# Solution key: predeposition and drive-in for a deep gallium base

## Problem

A model thyristor wafer has a uniform n-type background $N_B$ = 10¹⁴ cm$^{-3}$. A gallium p-base is to have the surface concentration $N_s$ = 10¹⁸ cm$^{-3}$ and the junction depth $x_j$ = 50 µm. The process has two steps.

1. Predeposition: the surface is held at an assumed gallium concentration $N_0$ = 2 × 10¹⁹ cm$^{-3}$ for a time $t_1$. The assumed diffusivity is $D_1$ = 3 × 10⁻¹³ cm$^2$/s.
2. Drive-in: the source is removed, the surface is capped, and the wafer is heated for a time $t_2$. The assumed diffusivity is $D_2$ = 3 × 10⁻¹² cm$^2$/s.

Derive the products $D_1t_1$ and $D_2t_2$ by two independent methods, state what each method assumes, and find the two times.

## Conventions

The depth $x$ is measured from the surface into the wafer, and $n$ is the gallium concentration. The junction is the depth at which $n=N_B$. Write

$$\tau_1=D_1t_1,\qquad \tau_2=D_2t_2,\qquad r=\sqrt{\tau_1/\tau_2},\qquad L=\ln\frac{N_s}{N_B},$$

with $N_s>N_B$, so that $L>0$. Within each step the variable $\theta=Dt$ replaces time and starts from zero. Fick's second law with a diffusivity independent of concentration and position then reads

$$\frac{\partial n}{\partial\theta}=\frac{\partial^2 n}{\partial x^2}.$$

The wafer is treated as semi-infinite, and the cap passes no gallium. The result to be derived is

$$\boxed{\;D_2t_2=\frac{x_j^2}{4\ln(N_s/N_B)},\qquad D_1t_1=\frac{\pi^2}{4}\left(\frac{N_s}{N_0}\right)^2D_2t_2,\qquad D_1t_1\ll D_2t_2\;}$$

## Derivation 1: similarity solutions and the dose

**Predeposition profile.** The conditions are $n(x,0)=0$, $n(0,\theta)=N_0$ and $n\to0$ for $x\to\infty$. They contain no length, so try

$$n=N_0f(\eta),\qquad \eta=\frac{x}{2\sqrt\theta}.$$

The derivatives are

$$\frac{\partial n}{\partial\theta}=-\frac{N_0\,\eta f'}{2\theta},\qquad \frac{\partial^2n}{\partial x^2}=\frac{N_0f''}{4\theta}.$$

Equating them gives $f''=-2\eta f'$, hence $f'=A\,e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ require $A\sqrt\pi/2=-1$, so $A=-2/\sqrt\pi$. At the end of the predeposition

$$n(x)=N_0\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{\tau_1}}\right).$$

**Dose.** The number of gallium atoms per area is

$$Q=\int_0^\infty n\,dx=2N_0\sqrt{\tau_1}\int_0^\infty\mathrm{erfc}(\eta)\,d\eta .$$

Integration by parts turns the last integral into

$$\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta=\frac1{\sqrt\pi}.$$

Therefore

$$Q=2N_0\sqrt{\frac{\tau_1}{\pi}}.$$

**Drive-in profile.** The predeposited layer has a width of order $\sqrt{\tau_1}$, and the drive-in spreads it over a width of order $\sqrt{\tau_2}$. For $\tau_1\ll\tau_2$, replace the initial layer by a sheet of dose $Q$ at $x=0$. The cap imposes $\partial n/\partial x=0$ at the surface, and the dose stays constant.

A fixed dose spread over a width proportional to $\sqrt\theta$ suggests

$$n=\frac{B}{\sqrt\theta}\,g(\xi),\qquad \xi=\frac{x}{2\sqrt\theta},\qquad g(0)=1.$$

Substitution into the diffusion equation gives

$$-\frac{B}{2\theta^{3/2}}\,(g+\xi g')=\frac{B}{4\theta^{3/2}}\,g'',$$

or

$$\frac{d}{d\xi}\left(g'+2\xi g\right)=0.$$

The bracket is constant. It vanishes at $\xi=0$ because $g'(0)=0$, so it vanishes at every $\xi$. Then $g'=-2\xi g$ and $g=e^{-\xi^2}$. The dose fixes $B$:

$$Q=\frac{B}{\sqrt\theta}\,2\sqrt\theta\int_0^\infty e^{-\xi^2}d\xi=B\sqrt\pi .$$

At the end of the drive-in

$$n(x)=\frac{Q}{\sqrt{\pi\tau_2}}\,e^{-x^2/(4\tau_2)}.$$

**Inversion.** The target at the surface is $N_s=Q/\sqrt{\pi\tau_2}$. The target at the junction is

$$N_s\,e^{-x_j^2/(4\tau_2)}=N_B .$$

Its logarithm contains only $\tau_2$ as an unknown:

$$\tau_2=\frac{x_j^2}{4L}.$$

Insert the dose into the surface condition:

$$N_s=\frac{2N_0}{\pi}\sqrt{\frac{\tau_1}{\tau_2}}.$$

Squaring and solving for $\tau_1$ gives

$$\tau_1=\frac{\pi^2}{4}\left(\frac{N_s}{N_0}\right)^2\tau_2 .$$

These are the two boxed formulas. The condition $\tau_1\ll\tau_2$ becomes a condition on the concentrations, $(\pi N_s/2N_0)^2\ll1$.

## Derivation 2: entering flux and cosine transform

This derivation uses neither the error-function profile nor the sheet source. It follows the gallium through both steps with its initial spread included, and takes the limit of small $r$ at the end.

**Entering flux.** Let $\hat n(x,p)$ be the Laplace transform of the predeposition profile with respect to $\theta$. Since $n=0$ at $\theta=0$, the diffusion equation becomes $\hat n''=p\,\hat n$. With $\hat n(0)=N_0/p$ and decay at large $x$,

$$\hat n=\frac{N_0}{p}\,e^{-x\sqrt p}.$$

Define $j=-\partial n/\partial x$ at $x=0$, which is the number of atoms entering per area and per unit of $\theta$. Its transform is $\hat j=N_0/\sqrt p$. Because

$$\int_0^\infty\frac{e^{-p\theta}}{\sqrt{\pi\theta}}\,d\theta=\frac1{\sqrt p},$$

the flux is

$$j(\theta)=\frac{N_0}{\sqrt{\pi\theta}}.$$

**Cosine transform.** Define

$$C(k,\theta)=\int_0^\infty n(x,\theta)\cos(kx)\,dx.$$

Two integrations by parts, with $n$ and its slope vanishing at large $x$, give

$$\int_0^\infty\frac{\partial^2n}{\partial x^2}\cos(kx)\,dx=j-k^2C .$$

Hence $dC/d\theta=j-k^2C$. With $C=0$ at the start, the predeposition ends with

$$C_1(k)=\int_0^{\tau_1}\frac{N_0}{\sqrt{\pi\theta}}\,e^{-k^2(\tau_1-\theta)}\,d\theta .$$

The substitution $\theta=\tau_1u^2$ removes the singularity at $\theta=0$:

$$C_1(k)=\frac{2N_0\sqrt{\tau_1}}{\sqrt\pi}\int_0^1e^{-k^2\tau_1(1-u^2)}\,du .$$

**Drive-in.** Under the cap $j=0$, so each $C$ decays by the factor $e^{-k^2\tau_2}$. The inverse transform is

$$n(x)=\frac2\pi\int_0^\infty C_1(k)\,e^{-k^2\tau_2}\cos(kx)\,dk .$$

Introduce $s(u)=\tau_2+\tau_1(1-u^2)$ and use

$$\int_0^\infty e^{-k^2s}\cos(kx)\,dk=\frac12\sqrt{\frac{\pi}{s}}\,e^{-x^2/(4s)} .$$

The profile after both steps is

$$n(x)=\frac{2N_0\sqrt{\tau_1}}{\pi}\int_0^1\frac{e^{-x^2/(4s(u))}}{\sqrt{s(u)}}\,du .$$

No condition on the size of $r$ has entered so far.

**Limit and inversion.** On the whole interval, $\tau_2\le s\le\tau_2(1+r^2)$. For $r\to0$ at fixed $x$ and $\tau_2$, $s$ tends to $\tau_2$ uniformly in $u$. To leading order in $r$

$$n(x)\simeq\frac{2N_0r}{\pi}\,e^{-x^2/(4\tau_2)} .$$

The surface target gives $r=\pi N_s/(2N_0)$, and squaring this gives the boxed $\tau_1$. The ratio of surface to junction concentration gives $x_j^2/(4\tau_2)=L$, which is the boxed $\tau_2$.

**Error at the surface.** At $x=0$ the integral is elementary:

$$n(0)=\frac{2N_0}{\pi}\arcsin\frac{r}{\sqrt{1+r^2}}=\frac{2N_0}{\pi}\arctan r .$$

With the boxed recipe, $2N_0/\pi=N_s/r$, so $n(0)=N_s\arctan(r)/r$. From $1-y^2\le1/(1+y^2)\le1$, integrated from 0 to $r$,

$$1-\frac{r^2}{3}\le\frac{n(0)}{N_s}\le1 .$$

**Error at the junction.** For fixed $x$ the function $s^{-1/2}e^{-x^2/(4s)}$ has the logarithmic derivative $(x^2-2s)/(4s^2)$. It rises with $s$ as long as $s\le x^2/2$. At the target depth $x_j^2/2=2L\tau_2$, so the condition holds on the whole interval if $1+r^2\le2L$. Replacing $s$ by its smallest value $\tau_2$ then gives a lower bound:

$$n(x_j)\ge\frac{2N_0r}{\pi}\,e^{-L}=N_s\,e^{-L}=N_B .$$

At the depth $x_j\sqrt{1+r^2}$ the exponent obeys $x^2/(4s)\ge L$, while $s^{-1/2}\le\tau_2^{-1/2}$. Hence $n\le N_B$ there. Since $n$ falls steadily with $x$, the actual junction depth $x_j'$ produced by the recipe satisfies

$$x_j\le x_j'\le x_j\sqrt{1+r^2}\le x_j\left(1+\frac{r^2}{2}\right).$$

Both targets are therefore met within a relative tolerance $\delta$ if $r^2\le2\delta$ and $1+r^2\le2L$. This gives the condition $D_1t_1\ll D_2t_2$ a definite meaning.

## What each derivation assumes

**Both derivations** use these premises:

- The diffusivity in each step is independent of concentration and depth.
- The wafer contains no gallium before predeposition, and the surface takes the value $N_0$ from the first moment.
- The cap neither absorbs nor supplies gallium, and the surface plane does not move.
- The wafer is semi-infinite, and the background is uniform with $N_B<N_s$.
- Each gallium atom counts as one acceptor and each background atom as one donor, so the net doping vanishes at $n=N_B$.

**Derivation 1** also assumes, before the drive-in is solved, that the predeposited layer acts as a sheet at the surface. It needs $\tau_1\ll\tau_2$ for this step. Of the predeposition it passes on the dose alone.

**Derivation 2** needs no sheet. It requires linearity, so that the contributions of all entry times add, and a profile that decays at large depth. The condition $\tau_1\ll\tau_2$ enters when the integral over $u$ is replaced by its leading term. The junction bound also uses $1+r^2\le2L$.

## Numerical answer

The times and doses below belong to the model with the assumed $N_0$, $D_1$ and $D_2$.

The logarithm is $L$ = 9.21. The drive-in requires

$D_2t_2$ = 67.9 µm$^2$, so $t_2$ = 62.8 h.

The predeposition requires

$D_1t_1$ = 0.419 µm$^2$, so $t_1$ = 3.88 h.

The gallium dose is $Q$ = 1.46 × 10¹⁵ cm$^{-2}$.

**Check of the condition.** The ratio is $D_1t_1/D_2t_2$ = 0.00617. For a tolerance of 1 percent on both targets, the criterion $r^2\le2\delta$ is satisfied, as is $1+r^2\le2L$. The profile of Derivation 2 gives these values for the recipe:

| Quantity | Target | With finite predeposition width |
|---|---|---|
| Surface concentration (cm$^{-3}$) | 10¹⁸ | 9.980 × 10¹⁷ |
| Concentration at the target depth (cm$^{-3}$) | 10¹⁴ | 1.036 × 10¹⁴ |
| Junction depth (µm) | 50 | between 50 and 50.154 |

**Smallest source concentration.** Setting $r^2=2\delta$ in $r=\pi N_s/(2N_0)$ gives the lowest $N_0$ for which the criterion guarantees the tolerance:

$$N_{0,\min}=\frac{\pi N_s}{2\sqrt{2\delta}} .$$

Here it is 1.11 × 10¹⁹ cm$^{-3}$, which lies below the assumed $N_0$.

The relative deviation from the target is plotted against $N_0$ for the boxed recipe, with $N_s$ = 10¹⁸ cm$^{-3}$ held fixed: the shortfall of the surface concentration and the upper bound $r^2/2$ on the excess junction depth. Both fall as $N_0$ rises. The depth bound meets the tolerance of 1 percent at $N_{0,\min}$, where the surface shortfall is already below it, so the depth bound sets the limit.

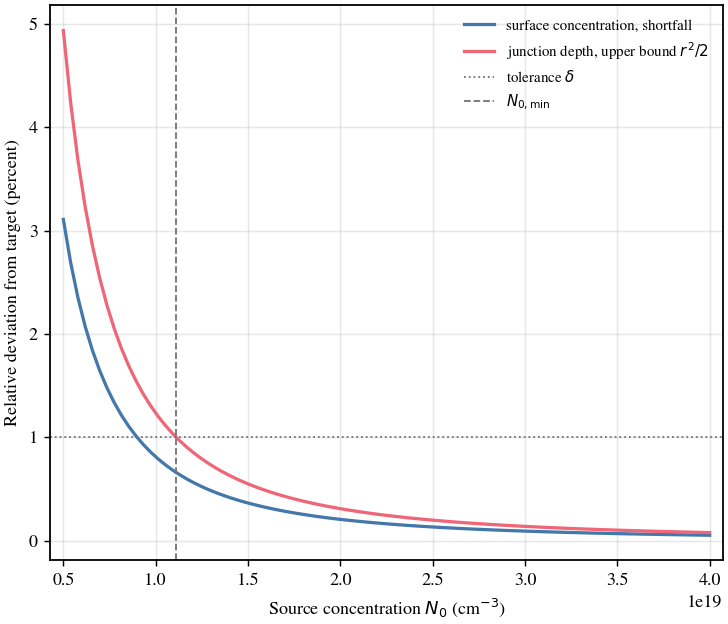

**Effect of a recipe error.** With $N_0$ and $N_B$ fixed, the forward relations are $N_s\propto\sqrt{\tau_1/\tau_2}$ and $x_j=\sqrt{4\tau_2L}$. Differentiation, with the change of $L$ included, gives

$$\frac{d x_j}{x_j}=\left(\frac12-\frac1{4L}\right)\frac{d\tau_2}{\tau_2}+\frac1{4L}\,\frac{d\tau_1}{\tau_1}.$$

The coefficients are 0.473 for the drive-in and 0.0271 for the predeposition. The depth therefore responds more strongly to a relative error in $D_2t_2$ than to the same relative error in $D_1t_1$. The surface concentration responds to the two with equal strength and opposite sign:

$$\frac{dN_s}{N_s}=\frac12\left(\frac{d\tau_1}{\tau_1}-\frac{d\tau_2}{\tau_2}\right).$$